# Positronium levels at order $m\alpha^4$ from the Breit Hamiltonian

Positronium is the bound state of an electron and a positron. Its Coulomb levels, of order $m\alpha^2$, depend on the principal quantum number $n$ alone. We derive the correction of order $m\alpha^4$, which depends also on the orbital, spin and total angular momentum, and evaluate it for the $n=3$ D levels.

## 1. Conventions and premises

We set $\hbar=c=1$ and write $e^2=4\pi\alpha$, where $\alpha$ is the fine-structure constant. Both particles have mass $m$. The electron (particle 1) has charge $-e$ and the positron (particle 2) has charge $+e$. In the centre-of-mass frame their momenta are $\mathbf p$ and $-\mathbf p$, and their separation is $\mathbf r=\mathbf r_1-\mathbf r_2$, with direction $\hat{\mathbf r}$.

The spins are $\mathbf s_1=\boldsymbol\sigma_1/2$ and $\mathbf s_2=\boldsymbol\sigma_2/2$, where $\boldsymbol\sigma$ denotes the Pauli matrices. We define

$$\mathbf S=\mathbf s_1+\mathbf s_2,\qquad \mathbf L=\mathbf r\times\mathbf p,\qquad \mathbf J=\mathbf L+\mathbf S,$$

with quantum numbers $S$, $l$ and $j$. States with $S=0$ are singlets and states with $S=1$ are triplets. A level is labelled $n\,{}^{2S+1}L_j$, with the letters S, P, D for $l=0,1,2$. Repeated Cartesian indices are summed.

The derivation rests on four premises.

1. The pair is isolated, with no external field, and its levels are treated as stationary.
2. The motion is slow. Momenta count as order $m\alpha$ and kinetic energies as order $m\alpha^2$. We keep terms through relative order $p^2/m^2\sim\alpha^2$.
3. The particles interact through one virtual photon, which is either exchanged or formed by annihilation of the pair. Loop diagrams other than repeated Coulomb exchange are left out.
4. The Coulomb attraction is included in the unperturbed problem, and the remaining terms are treated in first-order perturbation theory.

For premise 3 we use the Feynman rule in Coulomb gauge. Let a photon of energy $\omega$ and momentum $\mathbf K$ join two vertices with charges $e_1,e_2$, transition densities $\rho_1,\rho_2$ and transition currents $\boldsymbol{\mathcal J}_1,\boldsymbol{\mathcal J}_2$. With Dirac spinors normalised to $u^\dagger u=1$, the potential in momentum space is

$$U=e_1e_2\left[\frac{\rho_1\rho_2}{K^2}+\frac{\boldsymbol{\mathcal J}_{1\perp}\cdot\boldsymbol{\mathcal J}_{2\perp}}{\omega^2-K^2}\right].\tag{1}$$

The subscript $\perp$ denotes the part perpendicular to $\mathbf K$. The first term is the interaction of the charges, and the second is the interaction of the currents.

## 2. Building the Hamiltonian

### Kinetic energy

Expanding the energy of the two free particles gives

$$2\sqrt{m^2+p^2}=2m+\frac{p^2}{m}-\frac{p^4}{4m^3}+\dots$$

We measure all energies from the rest energy $2m$.

### Photon exchange

Let the electron scatter from $\mathbf p$ to $\mathbf p'$, and put $\mathbf q=\mathbf p'-\mathbf p$ and $\mathbf P=(\mathbf p+\mathbf p')/2$. In the Dirac representation its spinor is, to the order needed,

$$u(\mathbf p)=\begin{pmatrix}\left(1-\dfrac{p^2}{8m^2}\right)\chi\\[6pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{2m}\,\chi\end{pmatrix},$$

where $\chi$ is a two-component spin state. The density is $u^\dagger(\mathbf p')u(\mathbf p)$ and the current is $u^\dagger(\mathbf p')\gamma^0\boldsymbol\gamma\,u(\mathbf p)$. With the identity $(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B)$ they become the spin operators

$$\rho_1=1-\frac{q^2}{8m^2}+\frac{i\,\mathbf s_1\cdot(\mathbf q\times\mathbf p)}{2m^2},\qquad \boldsymbol{\mathcal J}_1=\frac{\mathbf P+i\,\mathbf s_1\times\mathbf q}{m}.$$

The positron enters as a Dirac particle of opposite charge with all momenta reversed. Its density $\rho_2$ therefore has the same form with $\mathbf s_2$, and its current is $\boldsymbol{\mathcal J}_2=-(\mathbf P+i\,\mathbf s_2\times\mathbf q)/m$.

The current term of (1) is already of relative order $\alpha^2$. Since $\omega^2/q^2$ is itself of order $\alpha^2$, premise 2 lets us put $\omega=0$ in that term. Using $\mathbf P_\perp=\mathbf p_\perp=\mathbf p'_\perp$, we find

$$\rho_1\rho_2=1-\frac{q^2}{4m^2}+\frac{i\,\mathbf S\cdot(\mathbf q\times\mathbf p)}{2m^2},$$

$$-\boldsymbol{\mathcal J}_{1\perp}\cdot\boldsymbol{\mathcal J}_{2\perp}=\frac{\mathbf p'_\perp\cdot\mathbf p_\perp+i\,\mathbf S\cdot(\mathbf q\times\mathbf p)-(\mathbf s_1\times\mathbf q)\cdot(\mathbf s_2\times\mathbf q)}{m^2}.$$

Adding these and multiplying by $-4\pi\alpha/q^2$ gives the exchange potential

$$U_{\rm ex}=-\frac{4\pi\alpha}{q^2}+\frac{4\pi\alpha}{m^2}\left[\frac14-\frac{\mathbf p'_\perp\cdot\mathbf p_\perp}{q^2}-\frac{3i}{2}\,\frac{\mathbf S\cdot(\mathbf q\times\mathbf p)}{q^2}+\mathbf s_1\cdot\mathbf s_2-\frac{(\mathbf s_1\cdot\mathbf q)(\mathbf s_2\cdot\mathbf q)}{q^2}\right].\tag{2}$$

### Virtual annihilation

The pair can also turn into one virtual photon and reappear. That photon carries the total energy, $\omega=2m$ at leading order, and the total momentum $\mathbf K$, which we let tend to zero. The two vertices are Hermitian conjugates of each other, and their charge factor is $+e^2$.

Charge conservation gives $\omega\rho=\mathbf K\cdot\boldsymbol{\mathcal J}$. The first term of (1) therefore supplies the longitudinal component of the current with the denominator $\omega^2$, while the second supplies the two transverse components with the same denominator. Together they give

$$U_{\rm ann}=\frac{4\pi\alpha}{4m^2}\,\boldsymbol{\mathcal J}^\dagger\cdot\boldsymbol{\mathcal J}.$$

This is already of order $\alpha/m^2$, so we evaluate the current for particles at rest. The positron's antiparticle spinor then has the lower components $-i\sigma_y\chi_2^*$, up to a phase, and $\boldsymbol{\mathcal J}=\chi_2^{\mathsf T}\,i\sigma_y\boldsymbol\sigma\,\chi_1$. In terms of the spin amplitudes $b$ of the pair,

$$\mathcal J_x=b_{\uparrow\uparrow}-b_{\downarrow\downarrow},\qquad \mathcal J_y=i(b_{\uparrow\uparrow}+b_{\downarrow\downarrow}),\qquad \mathcal J_z=-(b_{\uparrow\downarrow}+b_{\downarrow\uparrow}).$$

Each component is $\sqrt2$ times the projection on one of three orthonormal triplet states. Hence $\boldsymbol{\mathcal J}^\dagger\cdot\boldsymbol{\mathcal J}$ equals 2 for a triplet and 0 for the singlet. These are the eigenvalues of $\mathbf S^2$, so

$$U_{\rm ann}=\frac{\pi\alpha}{m^2}\,\mathbf S^2.\tag{3}$$

### Transformation to position space

We apply $\int d^3q\,(2\pi)^{-3}e^{i\mathbf q\cdot\mathbf r}$ to (2) and (3). A factor $\mathbf p$ becomes a momentum operator on the right, and a factor $\mathbf p'$ becomes one on the left. A constant becomes $\delta^3(\mathbf r)$, and each factor $\mathbf q$ becomes $-i\nabla$. Starting from the Coulomb transform, we obtain

$$\frac{4\pi}{q^2}\to\frac1r,\qquad \frac{4\pi\mathbf q}{q^2}\to\frac{i\,\mathbf r}{r^3},\qquad \frac{4\pi q_iq_k}{q^2}\to\frac{4\pi}{3}\delta_{ik}\delta^3(\mathbf r)+\frac{\delta_{ik}-3\hat r_i\hat r_k}{r^3}.$$

In matrix elements of the last term the angular integral is done first. Because $\nabla^2r=2/r$, the transform of $4\pi q_iq_k/q^4$ is $\tfrac12\partial_i\partial_kr=(\delta_{ik}-\hat r_i\hat r_k)/(2r)$. It follows that

$$\frac{4\pi}{q^2}\left(\delta_{ik}-\frac{q_iq_k}{q^2}\right)\to\frac{\delta_{ik}+\hat r_i\hat r_k}{2r}.$$

The last two terms in the bracket of (2) thus give

$$\frac{\alpha}{m^2}\left[\frac{8\pi}{3}\,\mathbf s_1\cdot\mathbf s_2\,\delta^3(\mathbf r)+\frac{3(\mathbf s_1\cdot\hat{\mathbf r})(\mathbf s_2\cdot\hat{\mathbf r})-\mathbf s_1\cdot\mathbf s_2}{r^3}\right].$$

Squaring $\mathbf S$ and $\mathbf S\cdot\hat{\mathbf r}$ expresses the spin products through the total spin:

$$\mathbf s_1\cdot\mathbf s_2=\tfrac12\mathbf S^2-\tfrac34,\qquad (\mathbf s_1\cdot\hat{\mathbf r})(\mathbf s_2\cdot\hat{\mathbf r})=\tfrac12(\mathbf S\cdot\hat{\mathbf r})^2-\tfrac14.$$

Three contact terms, meaning terms proportional to $\delta^3(\mathbf r)$, have appeared. In units of $\pi\alpha\,\delta^3(\mathbf r)/m^2$, the constant in (2), called the Darwin term, gives 1. The spin–spin interaction gives $\tfrac43\mathbf S^2-2$, and annihilation gives $\mathbf S^2$. Their sum is $\tfrac73\mathbf S^2-1$.

Collecting all terms yields the Breit Hamiltonian of positronium, with annihilation included:

$$H=\frac{p^2}{m}-\frac{\alpha}{r}+H_{\rm kin}+H_{\rm orb}+H_{\rm con}+H_{\rm spin},\tag{4}$$

$$H_{\rm kin}=-\frac{p^4}{4m^3},\qquad H_{\rm orb}=-\frac{\alpha}{2m^2}\,p_i\,\frac{\delta_{ik}+\hat r_i\hat r_k}{r}\,p_k,$$

$$H_{\rm con}=\frac{\pi\alpha}{m^2}\left(\frac73\mathbf S^2-1\right)\delta^3(\mathbf r),\qquad H_{\rm spin}=\frac{\alpha}{2m^2r^3}\left(3\,\mathbf L\cdot\mathbf S+T\right).$$

Here $H_{\rm orb}$ is the magnetic interaction of the two orbital currents. The term in $\mathbf L\cdot\mathbf S$ is the spin–orbit coupling, and $T=3(\mathbf S\cdot\hat{\mathbf r})^2-\mathbf S^2$ is the tensor operator of the two magnetic dipoles.

## 3. The unperturbed states

The first two terms of (4) form a Coulomb problem with reduced mass $m/2$. Its Bohr radius, energies and radial functions are

$$a=\frac{2}{m\alpha},\qquad E_n=-\frac{m\alpha^2}{4n^2},\qquad R_{nl}\propto x^le^{-x/2}L^{2l+1}_{n-l-1}(x),$$

where $x=2r/(na)$ and $L^{2l+1}_{n-l-1}$ is a Laguerre polynomial of degree $n-l-1$. The function $w=rR_{nl}$ obeys $w''=m(V-E_n)w$, with

$$V=\frac{l(l+1)}{mr^2}-\frac{\alpha}{r}.$$

The Hellmann–Feynman theorem states that the derivative of an energy with respect to a parameter is the average of the derivative of the Hamiltonian. We apply it to $\alpha$, and then to $l$ at a fixed number $n-l-1$ of radial nodes:

$$\left\langle\frac1r\right\rangle=\frac{1}{an^2},\qquad \left\langle\frac1{r^2}\right\rangle=\frac{2}{a^2n^3(2l+1)}.\tag{5}$$

Multiplying the radial equation by $w'$ and integrating by parts gives $w'(0)^2=m\langle V'\rangle$. For $l=0$ the left side is $4\pi|\psi(0)|^2$, where $\psi$ is the normalised wave function, and the right side is $m\alpha\langle r^{-2}\rangle$. For $l>0$ the left side vanishes, so $l(l+1)\langle r^{-3}\rangle=\langle r^{-2}\rangle/a$. Therefore

$$|\psi(0)|^2=\frac{\delta_{l0}}{\pi a^3n^3},\qquad \left\langle\frac1{r^3}\right\rangle=\frac{2}{a^3n^3\,l(l+1)(2l+1)}\quad(l>0).\tag{6}$$

We express all shifts in the energy unit

$$C_n=\frac{m\alpha^4}{2n^3},\qquad\text{for which}\qquad \frac{\alpha}{m^2a^3n^3}=\frac{C_n}{4}.$$

## 4. The perturbation is diagonal within each shell

All states of one $n$ are degenerate, so first-order theory requires us to diagonalise the perturbation among them. The Hamiltonian (4) commutes with $\mathbf J$, $\mathbf S^2$ and parity. Every term except the one containing $T$ also commutes with $\mathbf L^2$.

The tensor operator vanishes on singlets. For triplets of given $j$, the allowed values of $l$ lie between $|j-1|$ and $j+1$, and parity separates even from odd $l$. The remaining possible coupling is therefore between $l=j-1$ and $l=j+1$, as between $3\,{}^3S_1$ and $3\,{}^3D_1$.

With $l$ the smaller of the two values, the radial factor of this coupling is

$$\int_0^\infty R_{nl}\,\frac{1}{r^3}\,R_{n,l+2}\,r^2\,dr\;\propto\;\int_0^\infty x^{2l+1}e^{-x}\,L^{2l+1}_{n-l-1}(x)\,L^{2l+5}_{n-l-3}(x)\,dx=0.$$

The integral vanishes because $L^{2l+1}_{n-l-1}$ is orthogonal, with weight $x^{2l+1}e^{-x}$, to every polynomial of lower degree. The perturbation is thus diagonal in the states labelled by $n,l,S,j$ and the projection of $\mathbf J$. Each shift is an expectation value.

## 5. The four expectation values

### Kinetic correction

We evaluate $\langle p^4\rangle$ as the squared norm of $p^2\psi$. The Schrödinger equation gives $p^2\psi=m(E_n+\alpha/r)\psi$, and (5) then yields

$$\langle H_{\rm kin}\rangle=-\frac{1}{4m}\left[E_n^2+2E_n\alpha\left\langle\frac1r\right\rangle+\alpha^2\left\langle\frac1{r^2}\right\rangle\right]=C_n\left[\frac{3}{32n}-\frac{1}{4(2l+1)}\right].\tag{7}$$

### Orbital currents

Letting one momentum operator act to the left and one to the right gives

$$\langle H_{\rm orb}\rangle=-\frac{\alpha}{2m^2}\int\frac{|\nabla\psi|^2+|\partial_r\psi|^2}{r}\,d^3r=-\frac{\alpha}{2m^2}\,(2I-\Lambda).$$

Here $I=\int|\nabla\psi|^2r^{-1}d^3r$, and $\Lambda$ is the part of $I$ that comes from the angular derivatives. It equals $l(l+1)\langle r^{-3}\rangle$ for $l>0$ and zero for $l=0$. By (6), both cases are covered by

$$\Lambda=\frac{2}{a^3n^3}\left[\frac{1}{2l+1}-\delta_{l0}\right].$$

To find $I$, we use the Schrödinger equation in the form

$$|\nabla\psi|^2=\tfrac12\nabla^2|\psi|^2+m\left(E_n+\frac{\alpha}{r}\right)|\psi|^2.$$

Two integrations by parts move the Laplacian onto $1/r$, and $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. With $mE_n=-1/(a^2n^2)$ and $m\alpha=2/a$ we obtain

$$I=-2\pi|\psi(0)|^2+mE_n\left\langle\frac1r\right\rangle+m\alpha\left\langle\frac1{r^2}\right\rangle=\frac{1}{a^3n^3}\left[-2\delta_{l0}-\frac1n+\frac{4}{2l+1}\right].$$

Combining $I$ and $\Lambda$ gives

$$\langle H_{\rm orb}\rangle=C_n\left[\frac{1}{4n}-\frac{3}{4(2l+1)}+\frac{\delta_{l0}}{4}\right].\tag{8}$$

### Contact terms

The delta function picks out the density at the origin, which (6) supplies:

$$\langle H_{\rm con}\rangle=C_n\left[\frac{7}{12}S(S+1)-\frac14\right]\delta_{l0}.\tag{9}$$

### Spin–orbit and tensor terms

For singlets, $H_{\rm spin}$ gives zero because $\mathbf S$ annihilates the state. For $l=0$ it gives zero because $\mathbf L$ annihilates the state and the angular average of $T$ vanishes. We therefore take $S=1$ and $l>0$.

Squaring $\mathbf J=\mathbf L+\mathbf S$ shows that $\mathbf L\cdot\mathbf S$ has the eigenvalue

$$\lambda=\tfrac12\left[j(j+1)-l(l+1)-2\right].$$

The tensor operator can be written $T=3S_iS_k(\hat r_i\hat r_k-\delta_{ik}/3)$. By the Wigner–Eckart theorem, symmetric traceless orbital tensors of rank two are proportional to one another within a fixed $l$. Hence we may replace

$$\hat r_i\hat r_k-\tfrac13\delta_{ik}\;\to\;\kappa\left(L_iL_k+L_kL_i-\tfrac23\delta_{ik}\mathbf L^2\right).$$

To fix $\kappa$, take the $zz$ component in the state with $L_z=l$. Its angular density is proportional to $\sin^{2l}\theta$, which gives $\langle\cos^2\theta\rangle=1/(2l+3)$. The left side is then $-2l/[3(2l+3)]$ and the right side is $2\kappa l(2l-1)/3$, so

$$\kappa=-\frac{1}{(2l-1)(2l+3)}.$$

The angular-momentum commutation rules give $S_iS_k(L_iL_k+L_kL_i)=2(\mathbf L\cdot\mathbf S)^2+\mathbf L\cdot\mathbf S$. With $\mathbf S^2=2$, the average of $T$ becomes

$$t=\langle T\rangle=-\frac{6\lambda^2+3\lambda-4l(l+1)}{(2l-1)(2l+3)}.$$

Inserting the three values of $j$ gives the following table.

| $j$ | $\lambda$ | $t$ | $3\lambda+t$ |
|---|---|---|---|
| $l+1$ | $l$ | $-\dfrac{l}{2l+3}$ | $\dfrac{2l(3l+4)}{2l+3}$ |
| $l$ | $-1$ | $1$ | $-2$ |
| $l-1$ | $-(l+1)$ | $-\dfrac{l+1}{2l-1}$ | $-\dfrac{2(l+1)(3l-1)}{2l-1}$ |

Multiplying by the radial average in (6), we find

$$\langle H_{\rm spin}\rangle=C_n\,\frac{3\lambda+t}{4\,l(l+1)(2l+1)}.\tag{10}$$

## 6. The level formula

We now add (7) to (10). The terms in $1/n$ combine to $11/(32n)$, and the terms in $1/(2l+1)$ from (7) and (8) combine to $-1/(2l+1)$. The term $\delta_{l0}/4$ in (8) cancels the spin-independent part of (9). What remains of (9) is $7/6$ for a triplet with $l=0$ and zero otherwise.

Under premises 1 to 4, the level lies at $E_n+\Delta E$, where

$$\boxed{\;\Delta E=\frac{m\alpha^4}{2n^3}\left[\frac{11}{32n}-\frac{1}{2l+1}+\varepsilon\right]\;}\tag{11}$$

For singlets $\varepsilon=0$, and for ${}^3S_1$ states $\varepsilon=7/6$. For triplets with $l>0$,

$$\varepsilon=\frac{1}{2(2l+1)}\times\begin{cases}\dfrac{3l+4}{(l+1)(2l+3)}, & j=l+1,\\[8pt] -\dfrac{1}{l(l+1)}, & j=l,\\[8pt] -\dfrac{3l-1}{l(2l-1)}, & j=l-1.\end{cases}\tag{12}$$

In SI units the prefactor is $mc^2\alpha^4/(2n^3)$.

Weighting the three values in (12) by their multiplicities $2j+1$ gives a sum of zero. For $l>0$, the weighted mean of the triplet levels therefore coincides with the singlet level of the same $n$ and $l$.

The three triplet levels close in on the singlet as $l$ grows, as the plot of the shift (11) in units of $C_n$ shows for $n=6$, where only integer $l$ correspond to states. All four shifts are negative and keep their order, with $j=l+1$ highest and $j=l-1$ lowest. In these units, another $n$ would move all the curves by the same amount, through the term $11/(32n)$.

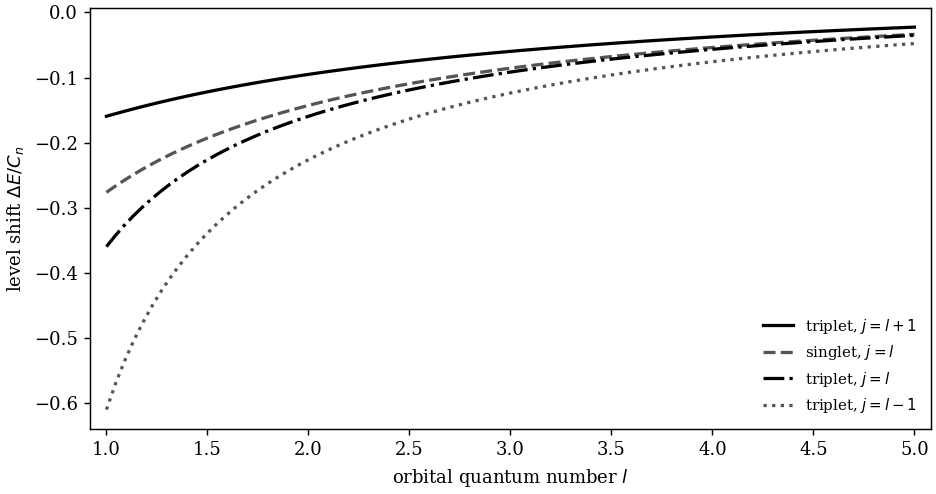

## 7. Numerical illustration: the $n=3$ D levels

Take $n=3$ and $l=2$, with $mc^2$ = 510999 eV and $1/\alpha$ = 137.036. The Coulomb energy is $E_3$ = −0.7559 eV. We quote shifts as frequencies, dividing each energy by Planck's constant $h$. The unit of the shifts is then $C_3/h$ = 6488.5 MHz.

A D wave function vanishes at the origin, so the contact terms, annihilation among them, contribute nothing. By Section 4, the $3\,{}^3D_1$ level is not coupled to $3\,{}^3S_1$ at this order.

All four D levels share the kinetic shift (7), which is -121.7 MHz, and the orbital-current shift (8), which is -432.6 MHz. The table lists the spin–orbit and tensor parts of (10), together with the total shift from (11).

| Level | $\varepsilon$ | Spin–orbit (MHz) | Tensor (MHz) | $\Delta E/h$ (MHz) |
|---|---|---|---|---|
| $3\,{}^3D_3$ | $1/21$ | 324.4 | -15.4 | -245.2 |
| $3\,{}^1D_2$ | $0$ | 0 | 0 | -554.2 |
| $3\,{}^3D_2$ | $-1/60$ | -162.2 | 54.1 | -662.4 |
| $3\,{}^3D_1$ | $-1/12$ | -486.6 | -54.1 | -1094.9 |

All four levels lie below the Coulomb energy, in the order shown, with $3\,{}^3D_3$ highest. The triplet levels, weighted by 7, 5 and 3, average to the singlet level.

The interval from $3\,{}^3D_2$ to $3\,{}^3D_3$ is 417.1 MHz, and the interval from $3\,{}^3D_1$ to $3\,{}^3D_2$ is 432.6 MHz. Spin–orbit coupling alone would put these intervals in the ratio $3/2$, and the tensor term reduces the ratio to 0.964. The four D levels span 849.7 MHz.